Dear colleague,

The flow through your deep trenches follows from one linear equation for the velocity, and the two short walls of each trench enter as a fixed loss of depth. Below are the problem with all its data, the derivation of the flow formula, and the numbers for your die.

\section*{The problem}

A silicon die carries 100 identical, parallel, horizontal trenches, closed by a flat lid. Each trench has width $w=50~\mathrm{\mu m}$, depth $h=400~\mathrm{\mu m}$ and length $L=10~\mathrm{mm}$, so that its aspect ratio is $h/w=8$. The pressure falls by $\Delta p=50~\mathrm{kPa}$ from inlet to outlet, and the chip delivers a heating power $P=100~\mathrm{W}$ to the coolant.

Water is represented by a model liquid with three assumed constants: viscosity $\mu=0.001~\mathrm{Pa\,s}$, density $\rho=1000~\mathrm{kg/m^3}$ and specific heat $c=4200~\mathrm{J/(kg\,K)}$. The flow rates and temperatures below are therefore those of the model.

\begin{enumerate}
\item[(a)] Find the volume flow rate $Q$ through one trench and the total for the die. The series in the formula may be simplified if this changes $Q$ by less than 0.01\,\%.
\item[(b)] By how much does the parallel-plate law overestimate the flow, and what depth of trench do the short walls cost?
\item[(c)] Find the rise of the mean coolant temperature from inlet to outlet, where the mean is weighted with the local velocity.
\item[(d)] Suppose that every trench comes out 2~$\mathrm{\mu m}$ too narrow, with depth, length, number, pressure drop and power unchanged. Find the loss of flow and the new temperature rise.
\end{enumerate}

The premises are these. The liquid is Newtonian and incompressible, and its properties are constant. The flow is steady, laminar and fully developed over the whole length $L$. The walls are rigid and impermeable, and the liquid does not slip on them. All the heating power enters the liquid, and no heat is conducted through the inlet and outlet sections.

\section*{Derivation of the flow rate}

Let $z$ point downstream, with $0<x<w$ across the trench and $-h/2<y<h/2$ along its depth. The velocity has the single component $u(x,y)$ along $z$. Let $p$ be the pressure less its hydrostatic part, and let $\Delta p$ be its inlet value minus its outlet value, so that $\Delta p>0$ drives flow towards positive $z$.

The velocity does not change along its own direction, so the inertial term of the Navier--Stokes equation vanishes. The transverse components of that equation make $p$ a function of $z$ alone. The component along $z$ then equates $dp/dz$, a function of $z$, to $\mu\nabla^2u$, a function of $x$ and $y$. Both are constant, and
\begin{equation}
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}
=-\frac{G}{\mu},\qquad G=\frac{\Delta p}{L},
\label{eq:poisson}
\end{equation}
with $u=0$ on all four walls.

Project the velocity on sine functions across the narrow side:
\begin{equation}
f_n(y)=\frac{2}{w}\int_0^w u(x,y)\sin(k_nx)\,dx,\qquad
k_n=\frac{n\pi}{w},\quad n=1,2,3,\dots
\end{equation}
Multiply Eq.~(\ref{eq:poisson}) by $(2/w)\sin(k_nx)$ and integrate over $x$. Two integrations by parts turn the first term into $-k_n^2f_n$, because both $u$ and the sine vanish at $x=0$ and $x=w$. On the right the integral of the sine is $2w/(n\pi)$ for odd $n$ and zero for even $n$. Hence, for odd $n$,
\begin{equation}
f_n''-k_n^2f_n=-\frac{4G}{n\pi\mu},\qquad f_n(\pm h/2)=0.
\label{eq:ode}
\end{equation}
For even $n$ the right side is zero, and the boundary conditions give $f_n=0$. The solution for odd $n$ is a constant plus an even hyperbolic function:
\begin{equation}
f_n(y)=\frac{4Gw^2}{\mu\pi^3n^3}
\left[1-\frac{\cosh(k_ny)}{\cosh(k_nh/2)}\right].
\label{eq:mode}
\end{equation}

The flow rate is the integral of $u$ over the cross-section. The constant function 1 has the sine coefficients $4/(n\pi)$ for odd $n$, so Parseval's theorem gives
\begin{equation}
\int_0^w u\,dx=\sum_{n\ \mathrm{odd}}\frac{2w}{n\pi}\,f_n(y).
\end{equation}
The bracket in Eq.~(\ref{eq:mode}) lies between 0 and 1. The terms of this sum are therefore bounded by a constant times $1/n^4$, and the sum may be integrated term by term over $y$. With
\begin{equation}
\int_{-h/2}^{h/2}\left[1-\frac{\cosh(k_ny)}{\cosh(k_nh/2)}\right]dy
=h-\frac{2w}{n\pi}\tanh\frac{n\pi h}{2w}
\end{equation}
the flow rate becomes
\begin{equation}
Q=\frac{8Gw^3}{\pi^4\mu}\sum_{n\ \mathrm{odd}}\frac{1}{n^4}
\left[h-\frac{2w}{n\pi}\tanh\frac{n\pi h}{2w}\right].
\end{equation}
The sum of $1/n^4$ over odd $n$ is $\pi^4/96$. Taking out the resulting first term, we obtain
\begin{equation}
\boxed{\;Q=\frac{w^3h\,\Delta p}{12\mu L}
\left[1-\frac{192\,w}{\pi^5h}\sum_{n\ \mathrm{odd}}
\frac{1}{n^5}\tanh\frac{n\pi h}{2w}\right].\;}
\label{eq:Q}
\end{equation}

The prefactor is the parallel-plate law. Without the two short walls the velocity would be $u=Gx(w-x)/(2\mu)$ at every $y$, and its integral over $x$ is $Gw^3/(12\mu)$. A depth $h$ of this flow carries
\begin{equation}
Q_{\mathrm{pp}}=\frac{w^3h\,\Delta p}{12\mu L}.
\end{equation}
The square bracket in Eq.~(\ref{eq:Q}) is thus the correction for the aspect ratio.

\section*{The series for a deep trench}

Since $\tanh$ increases with its argument and stays below 1, each factor $\tanh[n\pi h/(2w)]$ lies between its value at $n=1$ and 1. The series therefore lies between $S_5\tanh[\pi h/(2w)]$ and $S_5$, where
\begin{equation}
S_5=\sum_{n\ \mathrm{odd}}\frac1{n^5}=\frac{31}{32}\,\zeta(5)
\end{equation}
and $\zeta$ is the Riemann zeta function. Replacing the series by $S_5$ gives
\begin{equation}
Q\simeq Q_{\mathrm{pp}}\left(1-\beta\frac wh\right)
=\frac{w^3(h-\beta w)\,\Delta p}{12\mu L},\qquad
\beta=\frac{186\,\zeta(5)}{\pi^5}=0.6302.
\label{eq:deep}
\end{equation}
This replacement lowers the bracket in Eq.~(\ref{eq:Q}) by less than
\begin{equation}
\beta\frac wh\left[1-\tanh\frac{\pi h}{2w}\right]
=\beta\frac wh\,\frac{2}{e^{\pi h/w}+1}.
\label{eq:bound}
\end{equation}
For your trench, this bound divided by $1-\beta w/h$ is below the permitted 0.01\,\%, so Eq.~(\ref{eq:deep}) serves for the numbers.

The plot below shows the flow relative to the parallel-plate law, $Q/Q_{\mathrm{pp}}$, which depends only on the aspect ratio $h/w$, from the full series and from Eq.~(\ref{eq:deep}). The two curves separate visibly only near a square cross-section and below, and at your aspect ratio of 8 they coincide. The remaining distance to the parallel-plate line is the effect of the short walls, which fades only slowly as the trench becomes deeper.

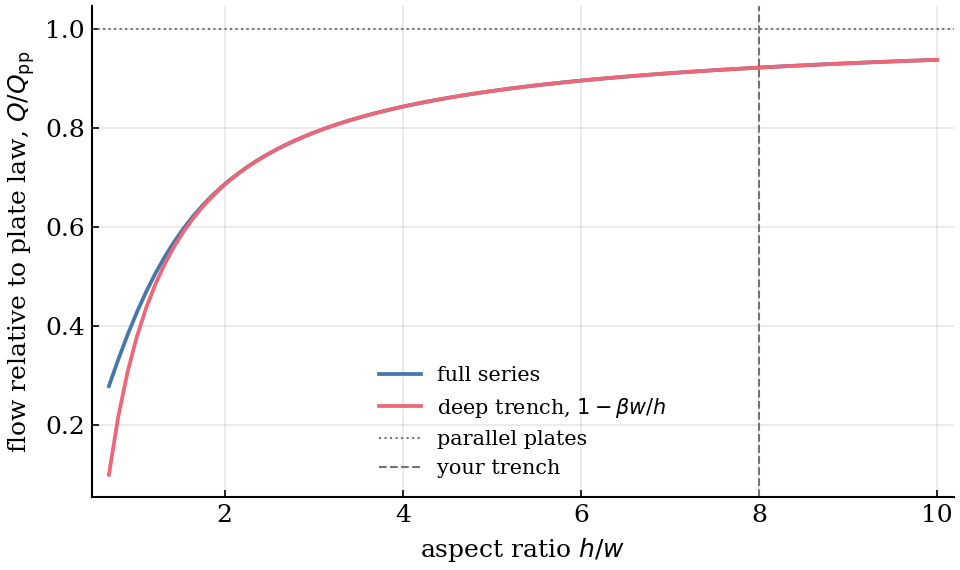

\section*{(a) Flow rate}

The units of the plate law combine as
\begin{equation}
\frac{\mathrm{\mu m^4\,kPa}}{\mathrm{Pa\,s\,mm}}
=\frac{(10^{-3}\,\mathrm{mm})^4\times10^3}{\mathrm{s\,mm}}
=10^{-9}\,\mathrm{mm^3/s}.
\end{equation}
With the data inserted,
\begin{equation}
Q_{\mathrm{pp}}=
\frac{(50~\mathrm{\mu m})^3(400~\mathrm{\mu m})(50~\mathrm{kPa})}
{12\,(0.001~\mathrm{Pa\,s})(10~\mathrm{mm})}
=20.83~\mathrm{mm^3/s}.
\end{equation}
The correction factor is
\begin{equation}
1-\beta\frac wh
=1-0.6302\times\frac{50~\mathrm{\mu m}}{400~\mathrm{\mu m}}
=0.9212,
\end{equation}
and one trench carries
\begin{equation}
Q=0.9212\times20.83~\mathrm{mm^3/s}
=19.19~\mathrm{mm^3/s}.
\end{equation}
All 100 trenches see the same pressure drop, so their flows add to
\begin{equation}
Q_{\mathrm{tot}}=100\,Q=1.919~\mathrm{cm^3/s}.
\end{equation}

\section*{(b) What the short walls cost}

The relative overestimate by the parallel-plate law is
\begin{equation}
\frac{Q_{\mathrm{pp}}}{Q}-1=\frac{1}{0.9212}-1
=8.55\,\%.
\end{equation}
Equation~(\ref{eq:deep}) also gives this loss as a length. The trench carries as much as a depth $h-\beta w$ of plate flow, so the two short walls together cost
\begin{equation}
\beta w=0.6302\times50~\mathrm{\mu m}
=31.5~\mathrm{\mu m}
\end{equation}
of depth. This length contains $w$ but not $h$. If you etch deeper at the same width, the lost depth stays the same within the bound (\ref{eq:bound}), and its share of $h$ falls.

\section*{(c) Temperature rise of the coolant}

Take the liquid between the inlet and outlet sections as the control volume. The enthalpy per mass changes by $c\,\Delta T-\Delta p/\rho$, because the pressure falls by $\Delta p$ on the way. The velocity profile is the same at both ends, so the flow of kinetic energy cancels. The steady energy balance is
\begin{equation}
P=\rho Q_{\mathrm{tot}}\left(c\,\Delta T-\frac{\Delta p}{\rho}\right),
\end{equation}
which gives
\begin{equation}
\Delta T=\frac{P}{\rho c\,Q_{\mathrm{tot}}}+\frac{\Delta p}{\rho c}.
\label{eq:rise}
\end{equation}
The second term is the heating by viscous friction. The heat capacity per volume is $\rho c=4.20~\mathrm{J/(cm^3\,K)}$, and the first term is
\begin{equation}
\frac{100~\mathrm{W}}
{(4.20~\mathrm{J/(cm^3\,K)})(1.919~\mathrm{cm^3/s})}
=12.41~\mathrm{K}.
\end{equation}
Since $1~\mathrm{kPa}=10^{-3}~\mathrm{J/cm^3}$, the friction term is 0.012~K. The sum is
\begin{equation}
\Delta T=12.4~\mathrm{K}.
\end{equation}
With $Q_{\mathrm{pp}}$ in place of $Q$, Eq.~(\ref{eq:rise}) would give 11.4~K. The plate law thus predicts too cool an outlet.

\section*{(d) Trenches that are too narrow}

The new width is $w'=48~\mathrm{\mu m}$. In the bound (\ref{eq:bound}) both $w/h$ and the exponential factor become smaller, while $1-\beta w/h$ grows, so Eq.~(\ref{eq:deep}) still meets the permitted error. The ratio of new to old flow is
\begin{equation}
\frac{Q'}{Q}=\left(\frac{w'}{w}\right)^3\frac{h-\beta w'}{h-\beta w}
=0.8878,
\end{equation}
a loss of 11.2\,\%. The total flow is now 1.704~$\mathrm{cm^3/s}$, and Eq.~(\ref{eq:rise}) gives
\begin{equation}
\Delta T'=14.0~\mathrm{K}.
\end{equation}

For other small width errors you can use the logarithmic slope of Eq.~(\ref{eq:deep}) at fixed depth:
\begin{equation}
\frac{d\ln Q}{d\ln w}=3-\frac{\beta w/h}{1-\beta w/h}=2.91.
\end{equation}
The slope lies below the plate-law value of 3 because a narrower trench also loses less depth to its short walls. To first order, the width error of 4.0\,\% costs 11.7\,\% of the flow, against the 11.2\,\% found from the full ratio.